# The lattice of projections is orthomodular but not distributive

## Premises and conventions

Let $\mathcal H$ be a complex Hilbert space. A yes–no proposition is represented by a closed subspace $A$ or, equivalently, by the orthogonal projector $P=P^\dagger=P^2$ onto it. Lattice symbols apply to both. The order $A\le B$ is inclusion, and meet, join and complement are

$$
A\wedge B=A\cap B,\qquad A\vee B=\overline{A+B},\qquad A^\perp=\{\psi:\langle\chi|\psi\rangle=0\ \text{for all }\chi\in A\},
$$

where the bar denotes closure. The zero subspace is written $0$.

We use the projection theorem, $\mathcal H=A\oplus A^\perp$ for closed $A$. It gives $A^{\perp\perp}=A$, $A\vee A^\perp=\mathcal H$ and $P^\perp=1-P$. A vector is orthogonal to $A\vee B$ if and only if it is orthogonal to both subspaces, which is de Morgan's law $(A\vee B)^\perp=A^\perp\wedge B^\perp$. If two projectors have orthogonal ranges, their sum is the projector onto the sum of the ranges, and so equals their join.

Measurements obey the Born and Lüders rules: a test of $P$ on a unit vector $\psi$ answers yes with probability $\|P\psi\|^2$ and then leaves the state $P\psi/\|P\psi\|$. Successive tests are taken with no time evolution between them.

Three laws are to be examined:

$$
\text{distributive:}\qquad B\wedge(A\vee C)=(B\wedge A)\vee(B\wedge C), \tag{1}
$$

$$
\text{modular:}\qquad A\le B\ \Rightarrow\ B\wedge(A\vee C)=A\vee(B\wedge C), \tag{2}
$$

$$
\text{orthomodular:}\qquad A\le B\ \Rightarrow\ B=A\vee(B\wedge A^\perp). \tag{3}
$$

Law (1) implies (2), because $B\wedge A=A$ when $A\le B$. Law (2) implies (3) on setting $C=A^\perp$.

## The orthomodular law

Let $A\le B$, and let $P$ project onto $A$. Both $A$ and $B\wedge A^\perp$ lie in the closed subspace $B$, so their join lies in $B$. For the opposite inclusion take $\psi\in B$ and write

$$
\psi=P\psi+(1-P)\psi .
$$

The first term lies in $A$, hence in $B$. The second lies in $A^\perp$, and it also lies in $B$, being the difference of two vectors of $B$. Thus $\psi\in A+(B\wedge A^\perp)$. This proves (3) in any dimension.

## The meet as a strong limit

For any two projectors $P$ and $Q$ define

$$
T=PQP=(QP)^\dagger(QP).
$$

This operator is self-adjoint, with $0\le T\le1$. If $T\psi=\psi$, then

$$
\|\psi\|^2=\langle\psi|T\psi\rangle=\|QP\psi\|^2\le\|P\psi\|^2\le\|\psi\|^2 .
$$

Both inequalities must be equalities. By Pythagoras' theorem a projector that preserves the norm of a vector leaves that vector unchanged, so $P\psi=\psi$ and then $Q\psi=\psi$. Conversely, a vector fixed by $P$ and $Q$ is fixed by $T$. The projector $\Pi$ onto the kernel of $1-T$ is therefore $P\wedge Q$.

By the spectral theorem for bounded self-adjoint operators, each $\psi$ defines a finite spectral measure $\mu_\psi$ of $T$ on $[0,1]$, and

$$
\|(T^n-\Pi)\psi\|^2=\int_{[0,1)}\lambda^{2n}\,d\mu_\psi(\lambda).
$$

The integrand is bounded by 1 and tends to zero at each point of $[0,1)$. By dominated convergence, $T^n\psi\to\Pi\psi$. Now $P^2=P$ gives $(PQ)^{n+1}=T^nQ$ for $n\ge1$, and $\Pi Q=\Pi$ because $\Pi\le Q$. Hence

$$
\lim_{n\to\infty}(PQ)^n\psi=(P\wedge Q)\,\psi\qquad\text{for every }\psi\in\mathcal H, \tag{4}
$$

that is, $P\wedge Q$ is the strong limit of $(PQ)^n$.

Multiplying the conditional probabilities of successive tests shows that $\|(PQ)^n\psi\|^2$ is the probability that $n$ rounds, each testing $Q$ and then $P$, answer yes throughout. By (4), the probability of the proposition $P\wedge Q$ is the limit of this survival probability.

## Distributivity and commutation

Let $\mathcal L(P,Q)$ be the smallest set of projectors that contains $P$ and $Q$ and is closed under meet, join and complement. We show that

$$
\mathcal L(P,Q)\ \text{is distributive}\iff PQ=QP. \tag{5}
$$

**Commutation implies distributivity.** For commuting projectors $(PQ)^n=PQ$, so by (4) the meet is the product. The four operators

$$
R_1=PQ,\quad R_2=P(1-Q),\quad R_3=(1-P)Q,\quad R_4=(1-P)(1-Q)
$$

are mutually orthogonal projectors with sum 1. For each subset $S$ of the indices with $R_i\ne0$, put $R_S=\sum_{i\in S}R_i$. These sums commute, and

$$
R_S\wedge R_{S'}=R_SR_{S'}=R_{S\cap S'},\qquad R_S^\perp=R_{S^c},
$$

where $S^c$ is the complementary subset. De Morgan's law then gives $R_S\vee R_{S'}=R_{S\cup S'}$. Intersection distributes over union, so the $R_S$ obey (1). They include $P=R_1+R_2$ and $Q=R_1+R_3$, and therefore all of $\mathcal L(P,Q)$.

**Distributivity implies commutation.** Law (1), applied to $P$, $Q$ and $Q^\perp$, gives

$$
P=P\wedge(Q\vee Q^\perp)=(P\wedge Q)\vee(P\wedge Q^\perp). \tag{6}
$$

The last two meets lie in $Q$ and $Q^\perp$ respectively, so they are orthogonal and their join is their sum. Multiplying from the left by $Q$ keeps the first and annihilates the second: $QP=P\wedge Q$. The right side is self-adjoint, so $QP=(QP)^\dagger=PQ$. This completes the proof of (5).

The complements are essential to (5). Meets and joins alone generate the set $\{P\wedge Q,\,P,\,Q,\,P\vee Q\}$. It is a chain if $P$ and $Q$ are comparable, and otherwise it is isomorphic to the lattice of subsets of a two-element set. In both cases it is distributive, whether or not $P$ and $Q$ commute.

If $\dim\mathcal H\ge2$, choose orthonormal vectors $e$ and $f$. Let $P$ project onto $e$ and $Q$ onto $\cos\theta\,e+\sin\theta\,f$, with $0<\theta<\pi/2$. In the basis $(e,f)$,

$$
P=\begin{pmatrix}1&0\\0&0\end{pmatrix},\quad
Q=\begin{pmatrix}\cos^2\theta&\sin\theta\cos\theta\\ \sin\theta\cos\theta&\sin^2\theta\end{pmatrix},\quad
[P,Q]=\sin\theta\cos\theta\begin{pmatrix}0&1\\-1&0\end{pmatrix}.
$$

The commutator does not vanish, so by (5) the lattice of $\mathcal H$ is not distributive.

## Modularity and dimension

Let $A\le B$. Both $A$ and $B\wedge C$ lie in $B$ and in $A\vee C$, so the right side of (2) is contained in the left side. It remains to decide the opposite inclusion.

**Finite dimension.** Every subspace is closed, so $A\vee C=A+C$. A vector $\psi\in B\wedge(A\vee C)$ can be written $\psi=\xi+\eta$ with $\xi\in A$ and $\eta\in C$. Since $\xi\in B$, the vector $\eta=\psi-\xi$ lies in $B\wedge C$. Thus $\psi\in A\vee(B\wedge C)$, and (2) holds.

**Infinite dimension.** Choose an orthonormal family $e_1,f_1,e_2,f_2,\dots$ and define

$$
u_k=\cos\theta_k\,e_k+\sin\theta_k\,f_k,\qquad \theta_k=\arctan\frac1k,\qquad v=\sum_{k=1}^\infty\frac{f_k}{k}.
$$

The $u_k$ are orthonormal, and $v$ exists because $\|v\|^2=\sum_k k^{-2}=\pi^2/6$. Let $A$ be the closed span of the $u_k$ and $C$ the closed span of the $e_k$. A vector $\sum_k\alpha_ku_k$ of $A$ has the component $\alpha_k\sin\theta_k$ along $f_k$, while vectors of $C$ have none. Since $\sin\theta_k\neq0$, it follows that $A\wedge C=0$.

The join $A\vee C$ contains each $f_k$, and hence $v$. The sum $A+C$ does not contain $v$, for matching the components along $f_k$ would require

$$
\alpha_k=\frac{1}{k\sin\theta_k}=\sqrt{1+\frac1{k^2}}>1,
$$

and these coefficients are not square summable.

Now set $B=A+\mathbb Cv$, which is closed as the sum of a closed and a one-dimensional subspace. Suppose that $\xi+\beta v\in C$ with $\xi\in A$. A nonzero $\beta$ would place $v$ in $A+C$, so $\beta=0$ and $\xi\in A\wedge C=0$. Thus $B\wedge C=0$. Since $A\le B\le A\vee C$,

$$
B\wedge(A\vee C)=B\ne A=A\vee(B\wedge C).
$$

The lattice is therefore modular if and only if $\mathcal H$ has finite dimension.

The same example shows that the strong limit (4) need not be a limit in operator norm. If $P$ projects onto $C$ and $Q$ onto $A$, then $(PQ)^nu_k=\cos^{2n-1}\theta_k\,e_k$. Letting $k\to\infty$ gives $\|(PQ)^n\|=1$ for every $n$, although $P\wedge Q=0$.

## Position and momentum intervals of a free electron

Consider a nonrelativistic free electron of mass $m_e$ on a line, with spin left out, so that $\mathcal H=L^2(\mathbb R)$. The momentum amplitude is

$$
\tilde\psi(p)=\frac1{\sqrt{2\pi\hbar}}\int e^{-ipx/\hbar}\,\psi(x)\,dx .
$$

Let $P$ project onto $|x|\le x_0$ and $Q$ onto $|p|\le p_0$, with $x_0$ and $p_0$ positive and finite. The proposition $Q$ also states that the energy does not exceed $E_0=p_0^2/2m_e$.

If $P\psi=\psi$, the Fourier integral runs over a bounded interval, on which $\psi$ is integrable by the Cauchy–Schwarz inequality. Then $\tilde\psi$ extends to an entire function of $p$. If $\psi$ also lies in the range of $Q$, this function vanishes for $|p|>p_0$. If $\psi$ lies instead in the range of $Q^\perp$, it vanishes for $|p|<p_0$. In either case the identity theorem forces $\psi=0$. Hence

$$
(P\wedge Q)\vee(P\wedge Q^\perp)=0,\qquad P\wedge(Q\vee Q^\perp)=P\ne0, \tag{7}
$$

and the distributive relation (6) fails.

The approach to the limit (4) is governed by $T$. The position kernel of $Q$ is

$$
\langle x|Q|x'\rangle=\frac1{2\pi\hbar}\int_{-p_0}^{p_0}e^{ip(x-x')/\hbar}\,dp=\frac{\sin[p_0(x-x')/\hbar]}{\pi(x-x')} .
$$

With $x=x_0s$ and $g(s)=\psi(x_0s)$, the equation $T\psi=\lambda\psi$ on the range of $P$ becomes

$$
\int_{-1}^1\frac{\sin\kappa(s-t)}{\pi(s-t)}\,g(t)\,dt=\lambda\,g(s),\qquad \kappa=\frac{x_0p_0}{\hbar}. \tag{8}
$$

The kernel is continuous on a bounded square and not identically zero, so the positive operator $T$ is compact and has a largest eigenvalue $\lambda_0=\|T\|>0$. Because $P\wedge Q=0$, the number 1 is not an eigenvalue, and $\lambda_0<1$.

Let $\psi_0$ be a normalized eigenvector for $\lambda_0$. From $P\psi_0=\psi_0$ we get $PQ\psi_0=\lambda_0\psi_0$ and $\|Q\psi_0\|^2=\lambda_0$. The survival probability after $n$ rounds is therefore

$$
w_n=\|(PQ)^n\psi_0\|^2=\lambda_0^{2n}. \tag{9}
$$

Moreover $[P,Q]\psi_0=-(1-P)Q\psi_0$, so that

$$
\|[P,Q]\psi_0\|^2=\|Q\psi_0\|^2-\|PQ\psi_0\|^2=\lambda_0(1-\lambda_0). \tag{10}
$$

**Numerical illustration.** Take $x_0$ = 1 nm and $E_0$ = 0.15 eV. Then $p_0/\hbar$ = 1.98 nm⁻¹ and $\kappa$ = 1.98. The midpoint rule with $N$ = 50 equal cells turns (8) into the eigenvalue problem of the symmetric matrix

$$
M_{jk}=\frac{\sin[2\kappa(j-k)/N]}{\pi(j-k)}\quad(j\ne k),\qquad M_{jj}=\frac{2\kappa}{\pi N},
$$

whose largest eigenvalue gives $\lambda_0\approx$ 0.878.

An electron in the state $\psi_0$ lies in the position interval with certainty. A momentum test finds it inside the momentum interval with probability 0.878 and outside with probability 0.122. By (10), $\|[P,Q]\psi_0\|\approx$ 0.33. By (9), it survives one round of tests with probability 0.77, 10 rounds with probability 0.074, and 50 rounds with probability 2.2 × 10⁻⁶. The sequence tends to zero, the probability of $P\wedge Q$. By (7), in this state the proposition $P\wedge(Q\vee Q^\perp)$ has probability 1, while its distributed form $(P\wedge Q)\vee(P\wedge Q^\perp)$ has probability 0.

The commutator norm $\|[P,Q]\psi_0\|$ peaks at $1/2$ where $\lambda_0=1/2$, and falls off for both narrower and wider position intervals. The figure shows it against $x_0$ at fixed $E_0$ = 0.15 eV, together with $\lambda_0$, computed here from a short expansion of $g$ in Legendre polynomials, and the survival probabilities after one and 10 rounds. As the interval widens, $\lambda_0$ approaches 1 and the electron survives more rounds of tests, although $P\wedge Q=0$ for every finite $x_0$.

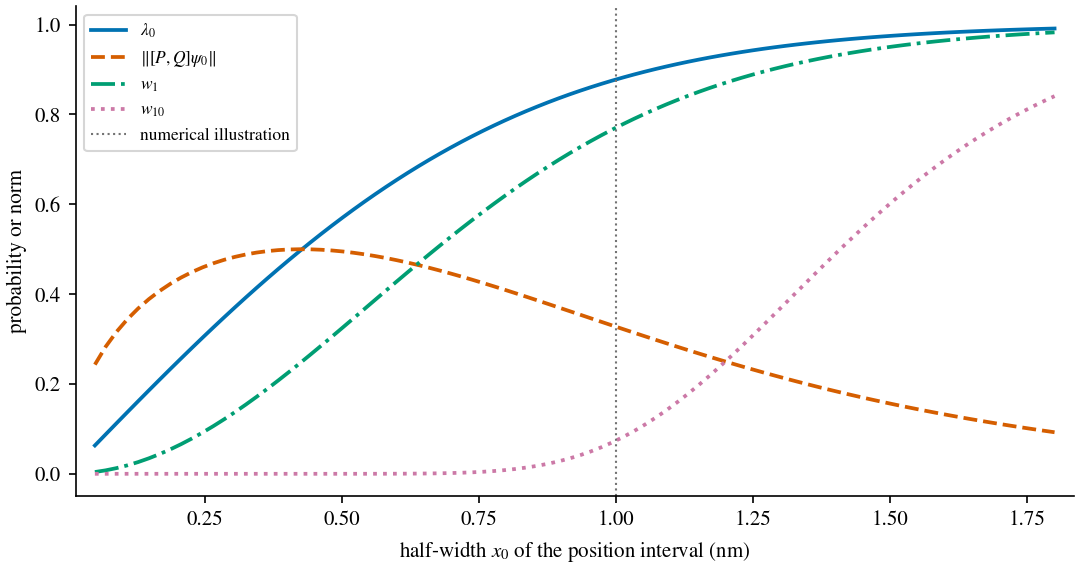

